# The coupled cluster energy, derived twice

## 1. Premises

Take $N$ electrons in a finite set of orthonormal spin orbitals $\psi_p$, of which a reference determinant $\Phi$ fills $N$. The indices $i,j,k,l$ run over filled spin orbitals, $a,b,c$ over empty (virtual) ones, and $p,q,r,s$ over all. In an operator product, $p^\dagger$ creates an electron in $\psi_p$ and $p$ removes one. These operators anticommute, except that $p^\dagger q+qp^\dagger=\delta_{pq}$. Sums are unrestricted unless limits are shown, and hartree atomic units are used.

The Hamiltonian has one-electron and two-electron parts:

$$H=\sum_{pq}h_{pq}\,p^\dagger q+\frac14\sum_{pqrs}\langle pq\Vert rs\rangle\,p^\dagger q^\dagger s\,r. \tag{1}$$

Here $h$ is the kinetic energy plus the attraction to a fixed nucleus, $\langle pq|rs\rangle$ is the integral of $\psi_p^*(1)\psi_q^*(2)\,r_{12}^{-1}\,\psi_r(1)\psi_s(2)$, and $\langle pq\Vert rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$. The last quantity changes sign when $p,q$ or $r,s$ are exchanged. The reference energy $\langle\Phi|H|\Phi\rangle$ and the Fock matrix are

$$E_{\rm ref}=\sum_i h_{ii}+\frac12\sum_{ij}\langle ij\Vert ij\rangle,\qquad f_{pq}=h_{pq}+\sum_j\langle pj\Vert qj\rangle. \tag{2}$$

The coupled cluster state is $e^T|\Phi\rangle$, with $T=T_1+T_2+T_3+\cdots$ and

$$T_1=\sum_{ia}t_i^a\,a^\dagger i,\qquad T_2=\frac14\sum_{ijab}t_{ij}^{ab}\,a^\dagger b^\dagger j\,i.$$

In general $T_n$ moves $n$ electrons, carries the factor $1/(n!)^2$, and has amplitudes antisymmetric in the upper and in the lower indices. We call $n$ the rank. A truncation keeps some ranks and sets the other amplitudes to zero. The phases of excited determinants are fixed by $|\Phi_i^a\rangle=a^\dagger i|\Phi\rangle$, $|\Phi_{ij}^{ab}\rangle=a^\dagger b^\dagger j\,i|\Phi\rangle$, and so on.

A virtual orbital is empty in $\Phi$, so $a|\Phi\rangle=0$ and $\langle\Phi|a^\dagger=0$. Every term of $T$ begins with a virtual creator. Hence

$$\langle\Phi|T=0,\qquad \langle\Phi|e^{\pm T}=\langle\Phi|. \tag{3}$$

No more than $N$ electrons can be moved out of $\Phi$, so $T^{N+1}=0$ and the exponentials are finite sums.

With $\bar H=e^{-T}He^T$, the coupled cluster equations are

$$E=\langle\Phi|\bar H|\Phi\rangle,\qquad \langle\Phi_\mu|\bar H|\Phi\rangle=0, \tag{4}$$

where $\Phi_\mu$ runs over the excited determinants of the ranks kept. We shall prove that at every truncation level

$$\boxed{E=E_{\rm ref}+\sum_{ia}f_{ia}t_i^a+\frac14\sum_{ijab}\langle ij\Vert ab\rangle t_{ij}^{ab}+\frac12\sum_{ijab}\langle ij\Vert ab\rangle t_i^at_j^b} \tag{5}$$

## 2. Lithium: a reference with nonzero $f_{ia}$

The restricted open-shell Hartree–Fock (ROHF) reference of Li uses the same real spatial orbitals for both spins. Orbital 1 (the 1s) holds an $\alpha$ and a $\beta$ electron, orbital 2 (the 2s) holds an $\alpha$ electron, and the orbitals $v$ are empty. For spatial orbitals write $(pq|rs)=\langle pr|qs\rangle$. Summing over spin in (2) gives one Fock matrix for each spin:

$$f^\beta_{pq}=h_{pq}+2(pq|11)-(p1|1q)+(pq|22),$$

$$f^\alpha_{pq}=f^\beta_{pq}-(p2|2q). \tag{6}$$

Replacing a filled real spin orbital $\psi_i$ by $\psi_i+\theta\psi_a$ changes $E_{\rm ref}$ in (2), to first order, by $2\theta\,(h_{ia}+\sum_j\langle ij\Vert aj\rangle)=2\theta f_{ia}$. ROHF makes $E_{\rm ref}$ stationary under rotations of the spatial orbitals, each rotation acting on both spins at once.

> **Predict.** There are three kinds of rotation: 1 with 2, 2 with $v$, and 1 with $v$. Which of them fails to make an individual $f_{ia}$ vanish?

Mixing 1 with 2 leaves the filled $\alpha$ space unchanged and moves the $\beta$ electron. Mixing 2 with $v$ moves one $\alpha$ electron. Mixing 1 with $v$ moves one electron of each spin, so it constrains a sum. The three conditions are

$$f^\beta_{12}=0,\qquad f^\alpha_{2v}=0,\qquad f^\alpha_{1v}+f^\beta_{1v}=0. \tag{7}$$

Equation (6) supplies the difference of the last two elements, and therefore

$$f^\beta_{1v}=-f^\alpha_{1v}=\tfrac12(12|2v). \tag{8}$$

An exchange integral with the unpaired electron survives in $f_{ia}$. Both derivations must therefore keep this matrix element.

## 3. First derivation: expansion in determinants

The method is to write $e^T|\Phi\rangle$ as a linear combination of determinants and evaluate the Hamiltonian between determinants.

### Step 1. Project on the reference

By (3), $\langle\Phi|e^T|\Phi\rangle=1$, which is called intermediate normalisation. Projecting $(H-E)e^T|\Phi\rangle$ on $\langle\Phi|$ and setting the result to zero gives

$$E=\langle\Phi|He^T|\Phi\rangle. \tag{9}$$

By (3) again, this is the energy defined in (4).

### Step 2. Sort the exponential by rank

Write $e^T=1+C_1+C_2+C_3+\cdots$, where $C_n$ collects all terms that move $n$ electrons. Ranks add in a product. The $T_n$ commute with each other, because each is an even product of the mutually anticommuting operators $a^\dagger$ and $i$.

> **Predict.** Which terms of $1+T+T^2/2+T^3/6+\cdots$ have rank two? What is the lowest rank at which $T_3$ appears?

Collecting terms gives

$$C_1=T_1,\qquad C_2=T_2+\tfrac12T_1^2,\qquad C_3=T_3+T_1T_2+\tfrac16T_1^3.$$

Since every factor has rank at least one, $T_n$ first appears in $C_n$.

### Step 3. Find the coefficient of each determinant

The coefficient of $\Phi_i^a$ is $C_i^a=t_i^a$. For the doubles, two anticommutations give $a^\dagger i\,b^\dagger j=a^\dagger b^\dagger j\,i$, so

$$\tfrac12T_1^2|\Phi\rangle=\frac12\sum_{ijab}t_i^at_j^b\,|\Phi_{ij}^{ab}\rangle.$$

> **Predict.** Fix $i<j$ and $a<b$. How many terms of this sum produce that determinant, and with which signs?

There are four. The identity ordering and the exchange of both pairs each give $+t_i^at_j^b$. Exchanging just the filled pair or just the virtual pair reverses the sign of the determinant, and each gives $-t_i^bt_j^a$. The factor $1/2$ removes the duplication. In $T_2$ the four terms are equal, because amplitude and determinant change sign together, and they cancel the factor $1/4$. Thus

$$C_{ij}^{ab}=t_{ij}^{ab}+t_i^at_j^b-t_i^bt_j^a. \tag{10}$$

### Step 4. Apply the Slater–Condon rules

For orthonormal orbitals and a Hamiltonian of the form (1), these rules give

$$\langle\Phi|H|\Phi_i^a\rangle=h_{ia}+\sum_j\langle ij\Vert aj\rangle=f_{ia},\qquad \langle\Phi|H|\Phi_{ij}^{ab}\rangle=\langle ij\Vert ab\rangle,$$

and zero for determinants that differ in three or more spin orbitals. All of $C_3,C_4,\dots$ drop out of (9), leaving

$$E=E_{\rm ref}+\sum_{ia}f_{ia}C_i^a+\sum_{i<j}\sum_{a<b}\langle ij\Vert ab\rangle C_{ij}^{ab}. \tag{11}$$

### Step 5. Release the restrictions on the sums

The product $\langle ij\Vert ab\rangle C_{ij}^{ab}$ is unchanged by either exchange of indices and vanishes for $i=j$ or $a=b$. The restricted sum is therefore one quarter of the unrestricted one.

> **Predict.** After (10) is inserted, do its two products of singles amplitudes cancel or add?

They add. Renaming $a\leftrightarrow b$ and using the antisymmetry of the integral gives

$$-\sum_{ijab}\langle ij\Vert ab\rangle t_i^bt_j^a=+\sum_{ijab}\langle ij\Vert ab\rangle t_i^at_j^b.$$

The product term acquires the factor $1/4+1/4=1/2$, while $t_{ij}^{ab}$ keeps $1/4$. Equation (11) becomes (5).

## 4. Second derivation: transformation of the operators

The method is to transform each creation and annihilation operator in (1) and evaluate $\langle\Phi|\bar H|\Phi\rangle$ by anticommutation. No result of Section 3 is used. Write $\bar X=e^{-T}Xe^T$ for any operator, and $\langle X\rangle=\langle\Phi|X|\Phi\rangle$.

### Step 1. Transform single operators

Inserting $e^Te^{-T}=1$ between the factors shows that $\bar H$ is (1) with every operator replaced by its transform. The transforms obey the original anticommutation rules, and each follows from the Baker–Campbell–Hausdorff series

$$\bar X=X+[X,T]+\tfrac12[[X,T],T]+\cdots.$$

> **Predict.** For which of $a^\dagger$, $i$, $a$ and $i^\dagger$ is the first commutator zero? Where does the series stop for the others?

Each term of $T$ is an even product of operators of the types $a^\dagger$ and $i$, so these two types commute with $T$ and are unchanged. A commutator with $a$ deletes one virtual creator from a term of $T$, and a commutator with $i^\dagger$ deletes one annihilator. What remains is again built from the types $a^\dagger$ and $i$, and commutes with $T$. The series therefore stops after the first commutator:

$$\bar a=a+B_a,\qquad \overline{i^\dagger}=i^\dagger+[i^\dagger,T],$$

$$B_a=[a,T]=\sum_k t_k^a\,k+\frac12\sum_{klc}t_{kl}^{ac}\,c^\dagger l\,k+\cdots. \tag{12}$$

The factor $1/2$ arises because either of the two creators in $T_2$ can be deleted. The part of $B_a$ that comes from $T_n$ contains $n-1$ virtual creators.

### Step 2. Simplify the creators

We use one rule repeatedly: a virtual creator with no virtual annihilator to its left can be anticommuted to the bra, where it gives zero.

Every term of $[i^\dagger,T]$ contains a virtual creator, and in (1) all creators stand to the left of the annihilators. These commutators therefore contribute nothing, and neither do the terms of (1) with $p$ or $q$ a virtual creator. What remains is

$$E=\sum_{iq}h_{iq}\langle i^\dagger\bar q\rangle+\frac14\sum_{ijrs}\langle ij\Vert rs\rangle\,\langle i^\dagger j^\dagger\bar s\,\bar r\rangle. \tag{13}$$

### Step 3. Evaluate the brackets with at most one virtual index

The anticommutation rules and $i^\dagger|\Phi\rangle=0$ give

$$\langle i^\dagger k\rangle=\delta_{ik},\qquad \langle i^\dagger j^\dagger l\,k\rangle=\delta_{ik}\delta_{jl}-\delta_{il}\delta_{jk}. \tag{14}$$

When $\bar a$ stands next to the ket, its bare part $a$ gives zero. If there is no other virtual index, the rule of Step 2 removes every term of $B_a$ after the first. Hence

$$\langle i^\dagger\bar a\rangle=t_i^a,\qquad \langle i^\dagger j^\dagger l\,\bar a\rangle=t_i^a\delta_{jl}-t_j^a\delta_{il}. \tag{15}$$

The bracket with $\bar a$ and $l$ in the opposite order has the opposite sign.

### Step 4. Evaluate the bracket with two virtual indices

Since $a|\Phi\rangle=0$,

$$\langle i^\dagger j^\dagger\bar b\,\bar a\rangle=\langle i^\dagger j^\dagger b\,B_a\rangle+\langle i^\dagger j^\dagger B_bB_a\rangle.$$

> **Predict.** The first bracket has one bare virtual annihilator and the second has none. Which ranks of $T$ survive in each?

In the first bracket, the $T_1$ part of $B_a$ has no virtual creator, so $b$ passes through to the ket and gives zero. The $T_2$ part has one creator, which $b$ removes. The parts from $T_3$ and higher have at least two, so at least one is left to annihilate the bra. By (12) and (14),

$$\langle i^\dagger j^\dagger b\,B_a\rangle=\frac12\sum_{kl}t_{kl}^{ab}\langle i^\dagger j^\dagger l\,k\rangle=t_{ij}^{ab}.$$

In the second bracket nothing can remove a virtual creator, so both factors reduce to their $T_1$ parts:

$$\langle i^\dagger j^\dagger B_bB_a\rangle=\sum_{kl}t_l^bt_k^a\langle i^\dagger j^\dagger l\,k\rangle=t_i^at_j^b-t_j^at_i^b.$$

### Step 5. Assemble the energy

> **Predict.** Equation (13) contains $h$ but no Fock matrix. Which terms will build $f_{ia}$?

Sort (13) by the number of virtual indices. With none, (14) gives $\sum_ih_{ii}+\frac12\sum_{ij}\langle ij\Vert ij\rangle=E_{\rm ref}$.

With one, the one-electron part gives $\sum_{ia}h_{ia}t_i^a$. In the two-electron part the virtual index can be $r$ or $s$, and each choice brings the two terms of (15). After renaming indices the four terms are equal and cancel the factor $1/4$. Together,

$$\sum_{ia}\Big(h_{ia}+\sum_j\langle ij\Vert aj\rangle\Big)t_i^a=\sum_{ia}f_{ia}t_i^a.$$

With two, Step 4 gives

$$\frac14\sum_{ijab}\langle ij\Vert ab\rangle\big(t_{ij}^{ab}+t_i^at_j^b-t_j^at_i^b\big).$$

Renaming $i\leftrightarrow j$ in the last product makes it equal to the preceding one, sign included. The three groups add up to (5).

## 5. How the higher ranks act

Equation (5) assigns the same energy to any two cluster operators that share $T_1$ and $T_2$.

> **Predict.** Can keeping $T_3$ then change the coupled cluster energy?

It can, by changing the amplitudes that solve (4). Because $\langle\Phi_i^a|e^{-T}=\langle\Phi_i^a|-t_i^a\langle\Phi|$, the singles equation reads

$$\langle\Phi_i^a|He^T|\Phi\rangle=E\,t_i^a.$$

A triply excited determinant $\Phi_{ijk}^{abc}$ differs from $\Phi_i^a$ in two spin orbitals. The Slater–Condon rules therefore put on the left side the term

$$\langle\Phi_i^a|HT_3|\Phi\rangle=\frac14\sum_{jkbc}\langle jk\Vert bc\rangle\,t_{ijk}^{abc}.$$

The triples thus enter the equations that fix the lower amplitudes. By (5), $T_3$ and higher ranks reach the energy only through $T_1$ and $T_2$.

## 6. The three terms in a model of lithium

Let $T$ conserve the spin projection. Equations (7) and (8) then reduce the Fock term of (5) to

$$\sum_{ia}f_{ia}t_i^a=\frac12\sum_v(12|2v)\,\big(t_{1\beta}^{v\beta}-t_{1\alpha}^{v\alpha}\big). \tag{16}$$

This term measures the difference between the singles amplitudes of the two 1s electrons, and vanishes when they are equal.

For a numerical model take nuclear charge $Z=3$ and three functions $\chi_\mu=e^{-\zeta_\mu r}/\sqrt{4\pi}$, with assumed exponents of 2.5, 0.4 and 5 per bohr. All numbers below belong to this model. With $P=\zeta_\mu+\zeta_\nu$ and $Q=\zeta_\kappa+\zeta_\lambda$, radial integration gives the overlap and Hamiltonian integrals

$$S_{\mu\nu}=\frac{2}{P^3},\qquad h_{\mu\nu}=\frac{\zeta_\mu\zeta_\nu-ZP}{P^3},$$

$$(\mu\nu|\kappa\lambda)=\frac{2(P^2+3PQ+Q^2)}{P^2Q^2(P+Q)^3}.$$

Orthonormalise the functions and rotate them until (7) holds. This gives orbitals 1, 2 and a single $v$, whose signs we fix by positive coefficients of $\chi_1$, $\chi_2$ and $\chi_3$ respectively. The reference energy is -7.421632 hartree, and $(12|2v)$ is 0.0208 hartree.

> **Predict.** How many determinants have two $\alpha$ electrons and one $\beta$ electron? Is there a triple excitation among them?

There are $3\times3=9$: the reference, four singles and four doubles. A triple would need two empty $\alpha$ orbitals, and the model has one.

Diagonalise $H$ among the nine determinants and scale the lowest eigenvector so that its reference coefficient is one. Then $t_i^a=C_i^a$ and (10) give amplitudes for which $e^T|\Phi\rangle$ equals that eigenvector, so they solve (4).

| Single excitation | $f_{ia}$ (hartree) | $t_i^a$ |
|---|---|---|
| $1\alpha\to v\alpha$ | −0.0104 | 0.00176 |
| $2\alpha\to v\alpha$ | 0 | −2.65 × 10⁻⁴ |
| $1\beta\to2\beta$ | 0 | 8.18 × 10⁻⁴ |
| $1\beta\to v\beta$ | 0.0104 | −3.65 × 10⁻⁴ |

Each double moves an $\alpha$ electron $i\to a$ and the $\beta$ electron $j\to b$. The product $t_i^bt_j^a$ in (10) would flip spins and is zero.

| $i\to a$, $j\to b$ | $\langle ij\Vert ab\rangle$ (hartree) | $t_{ij}^{ab}$ | $t_i^at_j^b$ |
|---|---|---|---|
| $1\to v$, $1\to2$ | −0.0836 | 0.00704 | 1.44 × 10⁻⁶ |
| $1\to v$, $1\to v$ | 0.458 | −0.0225 | −6.43 × 10⁻⁷ |
| $2\to v$, $1\to2$ | 0.0208 | −0.00212 | −2.17 × 10⁻⁷ |
| $2\to v$, $1\to v$ | −0.0894 | 0.00478 | 9.67 × 10⁻⁸ |

> **Predict.** When you sum over the rows of this table, do the factors $1/4$ and $1/2$ still appear?

They do not. Each row occurs four times in the unrestricted doubles sum and twice in the product sum. The contributions to (5) are:

- Fock term, from (16): −2.209 × 10⁻⁵ hartree.
- Doubles term: −0.011377 hartree.
- Product of singles: −4.28 × 10⁻⁷ hartree.

Adding them to $E_{\rm ref}$ gives -7.433032 hartree, and the lowest eigenvalue is -7.433032 hartree. The doubles term is the largest of the three in magnitude. Omitting the Fock term would give -7.433010 hartree, which misses the eigenvalue.

## 7. What each route assumes

**Both routes** assume orthonormal spin orbitals, one reference determinant, a Hamiltonian with at most two-electron terms, and a cluster operator made of excitations from filled to virtual orbitals. Both define $E$ by projection on the reference.

**The determinant route** takes the Slater–Condon rules as given and uses intermediate normalisation. The exponential enters through the coefficients of Steps 2 and 3. Equation (11) therefore also holds for a configuration interaction eigenvector whose reference coefficient is scaled to one. The higher ranks disappear because $H$ does not connect determinants that differ in three or more spin orbitals.

**The operator route** takes the anticommutation rules and the commutator series as given. It needs the similarity transformation, and it needs $[a,T]$ and $[i^\dagger,T]$ to commute with $T$, but it uses no matrix elements between different determinants. The higher ranks disappear because each term of (1) has at most two annihilators: one selects an amplitude through $B_a$, and the other can remove just one further virtual creator.

> **Predict.** Did either route use the amplitude equations, or any condition on the Fock matrix?

Neither did. Equation (5) holds for any values of the amplitudes, and hence at every truncation level. It holds for orbitals that leave $f$ nondiagonal, including the ROHF orbitals of Li. If the reference is stationary under every separate spin-orbital replacement, then $f_{ia}=0$ and the Fock term drops out.

Neither route makes (5) an upper bound on the ground-state energy for arbitrary amplitudes. With $T_1=0$, the expression is linear in $t_{ij}^{ab}$ and can be made arbitrarily negative if any $\langle ij\Vert ab\rangle$ is nonzero. It becomes the coupled cluster energy when the amplitudes solve (4).

The energy relative to $E_{\rm ref}$ is plotted for the lithium model of Section 6, with the orbitals held fixed and every amplitude multiplied by a common factor $\lambda$. The expectation value of $H$ in the normalised state proportional to $e^{\lambda T}|\Phi\rangle$ is an upper bound, and touches the lowest eigenvalue, 0.01140 hartree below $E_{\rm ref}$, at $\lambda=1$. Equation (5) gives the same value there, but follows an almost straight line and falls below the eigenvalue for $\lambda>1$.

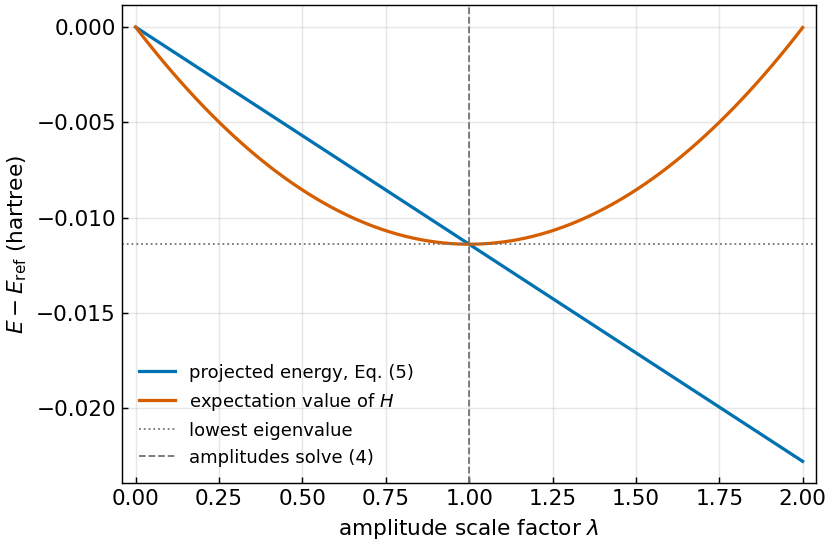

